## Question

A hot tantalum wire sits in a plasma of singly charged mercury ions with $T_e=$ 1 eV ($T_e$ is an energy). At saturated emission it floats at $V_f=$ 12 V, the electrostatic potential just outside its surface. What are the sheath-edge potential $V_s$ and the plasma potential $V_p$?

**My attempt, which is wrong:**

1. At saturation the electric field at the surface is zero.
2. With no field there, no potential difference separates wire and plasma.
3. Hence $V_p=V_s=V_f=$ 12 V.

Where does it fail?

## Answer

**The symptom.** Let the emitted electrons start at rest. With no potential drop they reach the sheath edge with zero speed, so carrying a nonzero flux would take an infinite density. A finite ion density cannot neutralise that.

**The faulty line is step 2.** Zero field at the surface fixes the slope of the potential at one point, not the drop across the sheath.

**The mended derivation.** Take a planar, collisionless sheath, Boltzmann plasma electrons and cold ions. Define $\chi=e(V_s-V)/T_e$, with $\chi_w$ at the surface. At the edge the densities of plasma electrons, emitted electrons and ions are $n_0$, $gn_0$ and $(1+g)n_0$, and the ions enter with energy $\varepsilon T_e$. Flux and energy conservation for ions and emitted electrons, and the Boltzmann relation for plasma electrons, give

$$\frac{n_i}{n_0}=\frac{1+g}{\sqrt{1+\chi/\varepsilon}},\quad \frac{n_e}{n_0}=e^{-\chi},\quad \frac{n_b}{n_0}=g\sqrt{\frac{\chi_w}{\chi_w-\chi}}.$$

*Modified Bohm speed.* At the marginal entry speed the net charge density has zero slope at $\chi=0$:

$$\frac{1+g}{2\varepsilon}=1-\frac{g}{2\chi_w}\quad\Rightarrow\quad \varepsilon=\frac{(1+g)\chi_w}{2\chi_w-g}.$$

*Zero surface field.* Multiply Poisson's equation by $d\chi/dx$ and integrate. The field is zero at the surface and is taken as zero at the sheath edge, so $\int_0^{\chi_w}(n_i-n_e-n_b)\,d\chi=0$, or

$$2(1+g)\varepsilon\left(\sqrt{1+\chi_w/\varepsilon}-1\right)=1-e^{-\chi_w}+2g\chi_w.$$

*Zero net current.* The collected electron flux equals the emitted flux plus the ion flux. In units of $n_0\sqrt{T_e/m}$, with a half-Maxwellian flux at the surface and electron and ion masses $m$ and $M$,

$$\frac{e^{-\chi_w}}{\sqrt{2\pi}}=g\sqrt{2\chi_w}+(1+g)\sqrt{\frac{2\varepsilon m}{M}}.$$

For $M/m\to\infty$ the last term vanishes and $g=e^{-\chi_w}/(2\sqrt{\pi\chi_w})$. Solving the three conditions numerically gives $\chi_w=$ 1.025, with $g=$ 0.100 and $\varepsilon=$ 0.578. The surface therefore floats 1.025 $T_e/e$ below the sheath edge.

The drop $\chi_w$ is varied in the plot of the charge integral $\int_0^{\chi_w}(n_i-n_e-n_b)\,d\chi/n_0$, with $g$ and $\varepsilon$ following from zero net current and marginal ion entry at each $\chi_w$, for $M/m\to\infty$. The integral must vanish for zero surface field, and in the range shown it does so only at $\chi_w=$ 1.025. Zero field at the surface thus goes with a finite drop across the sheath.

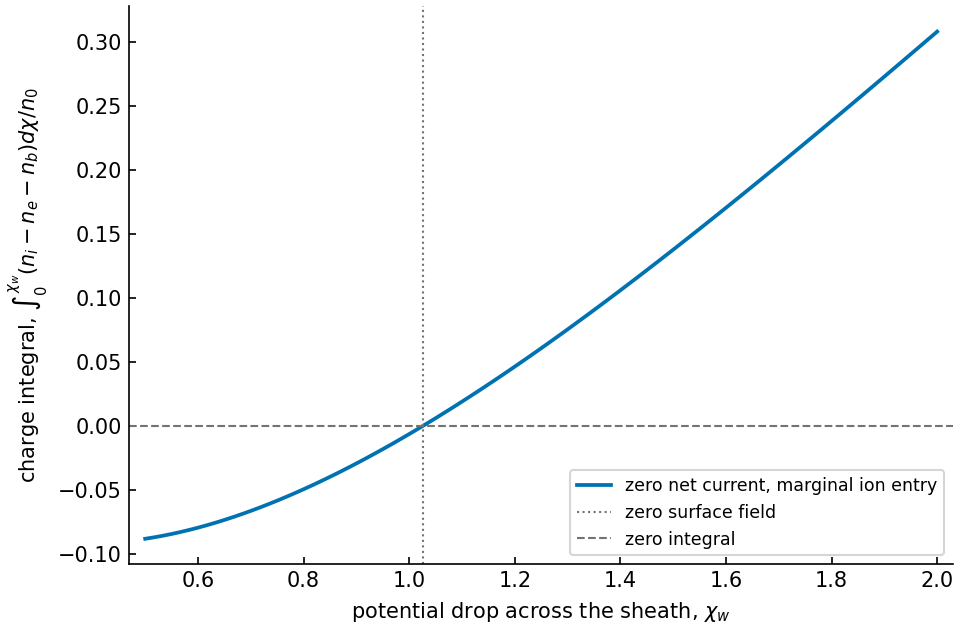

**The size of your error.** Keeping the ion term with $M=$ 200.59 amu for mercury gives $\chi_w=$ 1.020. Therefore

$$V_s=V_f+\chi_w\frac{T_e}{e},$$

which is 13.02 V. Your value for the sheath edge is too low by 1.02 V.

The plasma potential lies higher still. If the ions start at rest at $V_p$ and fall to the edge without collisions, energy conservation gives $V_p-V_s=\varepsilon T_e/e$. Then $V_p$ is 13.60 V, and equating it with $V_f$ makes it too low by 1.60 V.